Peroxide inhibition of the Ce(III) removal cycle

1. Premises and conventions

A ceria slurry containing hydrogen peroxide polishes a silicon dioxide film. The model follows the cerium sites that work on the film. It rests on seven premises.

P1. Sites. There are N working sites per unit area of film. They form a fixed population, and N does not depend on the peroxide concentration. Each site is either active, Ce(III), or spent, Ce(IV).

P2. Bonding. An active site forms a Ce–O–Si link to the film, extracts one SiO₂ unit and is left spent. This sequence counts as a single step with rate constant kb; the time spent in the bonded state is set to zero. Silicon keeps the oxidation state +4, so the electron lost by cerium is taken to pass to an acceptor of fixed activity, which is absorbed in kb.

P3. Oxidation by peroxide. An active site becomes spent, with no extraction, at the rate kox c. Here c is the H₂O₂ concentration at the sites. The constant kox counts sites oxidised and so contains any stoichiometric factor.

P4. Regeneration. A spent site becomes active with rate constant kr, taking an electron from a donor of fixed activity. The value of kr is the same whichever step spent the site, and it does not depend on c.

P5. Independence. The sites are identical and independent. A step of rate k that is open to a site occurs in a short interval dt with probability k dt, whatever the past of that site.

P6. Fixed conditions. Pressure, sliding speed, temperature and pH are constant; their effects are contained in N, kb, kr and kox. The slurry supply holds c uniform and constant. Neither kb nor kox depends on c.

P7. Removal. Each extracted unit takes a volume Ω from the film. No other process removes material.

The constants N, Ω, kb, kr and kox are positive, and c ≥ 0. The units are s⁻¹ for kb and kr, mol/m³ for c, and m³/(mol s) for kox. The extraction rate J is the number of SiO₂ units removed per unit film area and unit time. The removal rate R = ΩJ is the thickness lost per unit time, counted positive. Abbreviate

q = kox c.

The cycle then has three steps:

Ce(III) → Ce(IV), rate kb, one unit extracted;
Ce(III) → Ce(IV), rate q, nothing extracted;
Ce(IV) → Ce(III), rate kr, nothing extracted.

2. Site balance

Let θ(t) be the probability that a site is active. By P5 it is also the expected active fraction. By P1 the spent fraction is 1 − θ.

A site is active at t + dt if it was active at t and took neither exit, or if it was spent at t and was regenerated. To first order in dt,

θ(t + dt) = θ(t)(1 − kb dt − q dt) + [1 − θ(t)] kr dt.

Subtract θ(t), divide by dt and let dt → 0:

dθ/dt = kr(1 − θ) − (kb + q)θ.   (1)

Collect the terms in θ:

dθ/dt = kr − λθ,   λ = kr + kb + q.   (2)

By P6, λ is constant in time. The right side vanishes at the stationary fraction

θₛ = kr/λ = kr/(kr + kb + kox c),   (3)

which lies between 0 and 1 because 0 < kr < λ.

Put δ = θ − θₛ. Since kr = λθₛ, equation (2) becomes dδ/dt = −λδ. Its solution gives

θ(t) = θₛ + [θ(0) − θₛ] exp(−λt).   (4)

As λ > 0, every initial state relaxes to θₛ, with time constant 1/λ. Raising c lowers θₛ and shortens the relaxation.

3. Extraction rate

There are Nθ active sites per unit area. Each bonds at the rate kb, and each bonding extracts one unit (P2). The instantaneous extraction rate is therefore N kb θ(t). From here on J and R denote stationary values. Insert (3):

J = N kb kr/(kr + kb + kox c),   R = ΩJ.   (5)

The rate of oxidation by peroxide per unit area is Jox = N q θₛ. Dividing by J = N kb θₛ gives

Jox/J = q/kb.   (6)

The rate of regeneration per unit area is N kr(1 − θₛ) = N kr(kb + q)/λ, which equals J + Jox. Regeneration thus feeds two competing exits, and the share that ends in extraction is kb/(kb + q).

To connect (5) with a polish of finite duration t, integrate Ω N kb θ over time using (4). The thickness removed is

h(t) = R t + Ω N kb [θ(0) − θₛ][1 − exp(−λt)]/λ.

Divide by R t = Ω N kb θₛ t and use λθₛ = kr:

h(t)/(R t) − 1 = [θ(0) − θₛ][1 − exp(−λt)]/(kr t).   (7)

Each square bracket has magnitude below 1. The mean removal rate h/t therefore differs from R by a fraction smaller than 1/(kr t), for any c and any initial state.

4. The reciprocal law

In (5) the concentration is absent from the numerator and enters the denominator linearly. Invert and divide term by term:

N/J = 1/kb + 1/kr + kox c/(kb kr).   (8)

Hence, under P1–P7 and in the stationary state, the reciprocal rate is linear in c:

1/J = a + b c,
a = (1/N)(1/kb + 1/kr),   b = kox/(N kb kr).   (9)

The reciprocal removal rate 1/R is the same line divided by Ω.

The slope b is positive, so J falls monotonically with c. It stays positive at every finite c, and the product cJ tends to 1/b as c → ∞.

Define c½ as the concentration that halves the rate. The condition a + b c½ = 2a gives

c½ = a/b = (kr + kb)/kox.   (10)

With J(0) = 1/a, equation (9) becomes

J(c) = J(0)/(1 + c/c½).   (11)

Both N and Ω cancel from c½. By (2) and (10), the relaxation rate is λ = (kr + kb)(1 + c/c½). Peroxide thus multiplies λ by the same factor by which it divides J.

The sensitivity of the rate to each constant follows from ln J = ln N + ln kb + ln kr − ln λ. Differentiate with the other constants and c held fixed:

∂ln J/∂ln kr = (kb + q)/λ = 1 − θₛ,
∂ln J/∂ln kb = (kr + q)/λ,
∂ln J/∂ln kox = −q/λ.   (12)

The three sum to 1. The first equals the spent fraction, which rises with c towards 1. A given small relative change in kr therefore changes the rate by a larger fraction when more peroxide is present.

Equation (5) is unchanged when kb and kr are exchanged. A single line (9) therefore cannot show which of the two is the smaller, even if N is known.

5. The same law from the history of one site

Follow one site from just after an extraction, when it is spent. Call a pass one stay in the spent state followed by one stay in the active state.

Step 1: duration of a pass. By P5 the probability of remaining for a time t in a state of total exit rate k is exp(−kt). The mean stay is the integral of this probability from 0 to ∞, which is 1/k. The spent state has k = kr and the active state has k = kb + q. The mean duration of a pass is

τ = 1/kr + 1/(kb + q).

Step 2: outcome of a pass. The probability that an active site survives to t and then bonds within dt is exp[−(kb + q)t] kb dt. Integration from 0 to ∞ gives the probability that a pass ends in extraction:

p = kb/(kb + q).

Step 3: number of passes. Either exit leaves the same spent state (P4), so successive passes are independent and identically distributed. The next extraction comes on pass m with probability p(1 − p)^(m−1). Differentiating the geometric series gives Σ m y^(m−1) = 1/(1 − y)² for 0 ≤ y < 1, summed over m ≥ 1. With y = 1 − p the mean number of passes is

⟨m⟩ = 1/p = 1 + q/kb.

One pass extracts. The others, q/kb on average, end in oxidation by peroxide, in agreement with (6).

Step 4: time between extractions. Whether the sequence stops at a given pass is decided by that pass and the earlier ones, and both ⟨m⟩ and τ are finite. Wald's identity then gives the mean time between extractions as T = ⟨m⟩τ:

T = [(kb + q)/kb][1/kr + 1/(kb + q)]
  = 1/kb + 1/kr + (q/kb)(1/kr).   (13)

Step 5: rate. The intervals between extractions are independent and identically distributed with finite mean T. By the elementary renewal theorem one site extracts at the long-run mean rate 1/T. So J = N/T, and (13) reproduces (8).

Each term of (13) now has a meaning. The total active time per extraction is ⟨m⟩/(kb + q) = 1/kb, independent of c: peroxide shortens each active stay and increases their number by the same factor. The term 1/kr is the regeneration that follows the previous extraction. The last term is the cost of the unproductive passes, q/kb in number, each requiring a further regeneration of mean length 1/kr. Their number is proportional to c and their cost is independent of c, which makes the reciprocal linear.

6. The role of premise P4

For this section, let peroxide also reduce spent sites, at the rate kred c with kred ≥ 0. At fixed c the balance (1) keeps its form with kr replaced by kr + kred c. Equation (8) becomes

N/J = 1/kb + (kb + kox c)/[kb(kr + kred c)].   (14)

Put D = kox kr − kb kred. The quotient rule gives

d(N/J)/dc = D/[kb(kr + kred c)²],
d²(N/J)/dc² = −2 kred D/[kb(kr + kred c)³].

Peroxide inhibits removal when D > 0 and promotes it when D < 0. For kred > 0 and D > 0 the reciprocal is concave, and J levels off at N kb kred/(kred + kox) as c → ∞. Within the family (14), a straight line of nonzero slope requires kred = 0. Premise P4 is restored from here on.

7. Lanthanum-doped ceria

Three further premises define a model of the doped abrasive. Primes mark its quantities.

D1. Lanthanum occupies a fraction x of the working sites, with 0 < x < 1, and takes part in none of the three steps. Thus N′ = (1 − x)N.

D2. Doping changes the regeneration constant of every remaining cerium site to kr′ = g kr. The factor g > 0 is an assumed parameter.

D3. The constants kb, kox and Ω are unchanged, and P1–P7 hold for the remaining cerium sites.

Substitution in (5), (9) and (10) gives

J′ = (1 − x)N kb g kr/(g kr + kb + q),
b′ = b/[(1 − x)g],
c½′ = (g kr + kb)/kox.   (15)

The half-rate concentration shifts by (g − 1)kr/kox. This shift contains no x, so it separates the change in regeneration from the loss of sites.

Common point. Regroup (8) as

N/J = 1/kb + (kb + kox c)/(kb kr).

The second term vanishes, for any kr, at

cₚ = −kb/kox,   where N/J = 1/kb.   (16)

The point lies at negative c and belongs to the extrapolated lines. For g ≠ 1 the per-site lines N/J and N′/J′ have different slopes, so they meet at this point and at no other. If N and x are known, the ordinate of the point gives kb, the abscissa then gives kox, and the two slopes give kr and g kr. The pair of lines thus removes the ambiguity between kb and kr found in Section 4.

Gain. Define G = J′/J = R′/R at equal c. From (5) and (15),

G = (1 − x)g (kr + kb + q)/(g kr + kb + q).   (17)

Differentiate, using dq/dc = kox:

dG/dc = (1 − x)g(g − 1) kr kox/(g kr + kb + q)².

For g > 1 the gain rises with c; for g < 1 it falls. In both cases it tends to (1 − x)g as c → ∞.

Break-even. Subtract 1 from (17) and collect the terms in kb + q:

G − 1 = {[(1 − x)g − 1](kb + q) − x g kr}/(g kr + kb + q).   (18)

The denominator is positive, so the numerator fixes the sign. If (1 − x)g ≤ 1, the numerator is negative and the doped abrasive is slower at every c. If (1 − x)g > 1, the numerator increases linearly with c and vanishes at

c₁ = {x g kr/[(1 − x)g − 1] − kb}/kox.   (19)

For c₁ < 0 the doped abrasive is faster at every c ≥ 0. For c₁ > 0 it is slower below c₁ and faster above it, and the lines 1/R and 1/R′ cross at c₁.

8. Numerical illustration

All the following parameters are assumed, and the results belong to the model they define:

N = 10¹³ cm⁻², Ω = 0.045 nm³,
kb = 1000 s⁻¹, kr = 4000 s⁻¹, kox = 100 m³/(mol s),
x = 0.2, g = 2.

Without peroxide, (3) gives an active fraction of 0.800 for the undoped abrasive and 0.889 for the cerium sites of the doped one. The relaxation times 1/λ are 0.200 ms and 0.111 ms. For a polish lasting 60 s, (7) bounds the relative difference between mean and stationary rates by 4.2 × 10⁻⁶ for both abrasives.

Equations (5), (15) and (17) give the following values, with c in mol/m³, rates in nm/s and reciprocal rates in s/nm.

c     R     R′     1/R     1/R′     G
0     3.60     3.20     0.278     0.312     0.889
30     2.25     2.40     0.444     0.417     1.07
60     1.64     1.92     0.611     0.521     1.17
90     1.29     1.60     0.778     0.625     1.24

Each step of 30 mol/m³ raises 1/R by 0.167 s/nm and 1/R′ by 0.104 s/nm. The ratio of these increments is (1 − x)g = 1.60. By (10) and (15), doping moves the half-rate concentration from 50 to 90 mol/m³. The per-site lines extrapolate to the common point (16) at cₚ = −10 mol/m³ and N/J = 1 ms.

At c = 60 mol/m³ a site undergoes on average 6 peroxide oxidations per extraction, in either abrasive. The three terms of (13), in the order written there, are

undoped: T = 1 + 0.250 + 1.50 ms, in total 2.75 ms;
doped: T′ = 1 + 0.125 + 0.750 ms, in total 1.88 ms.

To offset the loss of sites, each remaining cerium site must work faster by the factor 1/(1 − x) = 1.25. Without peroxide, faster regeneration supplies a factor of 1.11, which falls short. At c = 60 mol/m³ it supplies T/T′ = 1.47, which is more than enough.

Equation (19) places the break-even at c₁ = 16.7 mol/m³, where both abrasives remove 2.70 nm/s. Below this concentration the doped model abrasive is the slower one. Above it the doped abrasive is the faster, by a factor that rises with c towards 1.60.

The plot below shows the reciprocal rates 1/R and 1/R′ against c for the assumed constants, with x = 0.2 and g = 2. Both are straight lines, as (9) requires, and the lower line belongs to the faster abrasive. The doped line starts higher, but its slope is smaller by the factor (1 − x)g = 1.60, so it crosses the undoped line at c₁ = 16.7 mol/m³ and stays below it from there on.

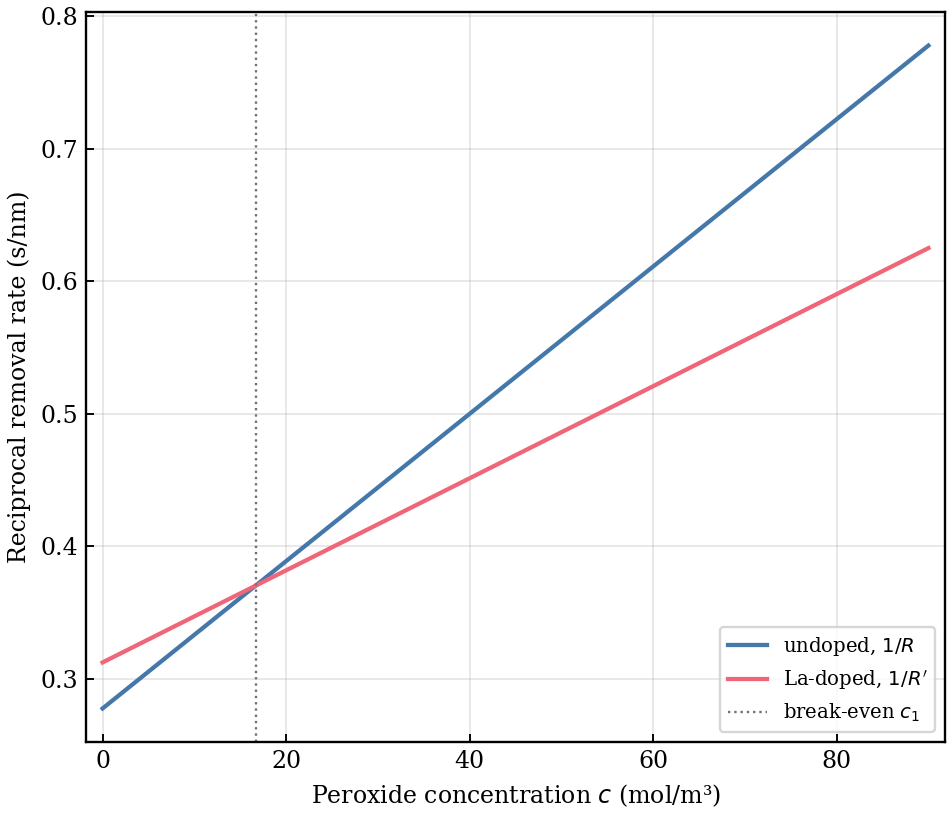

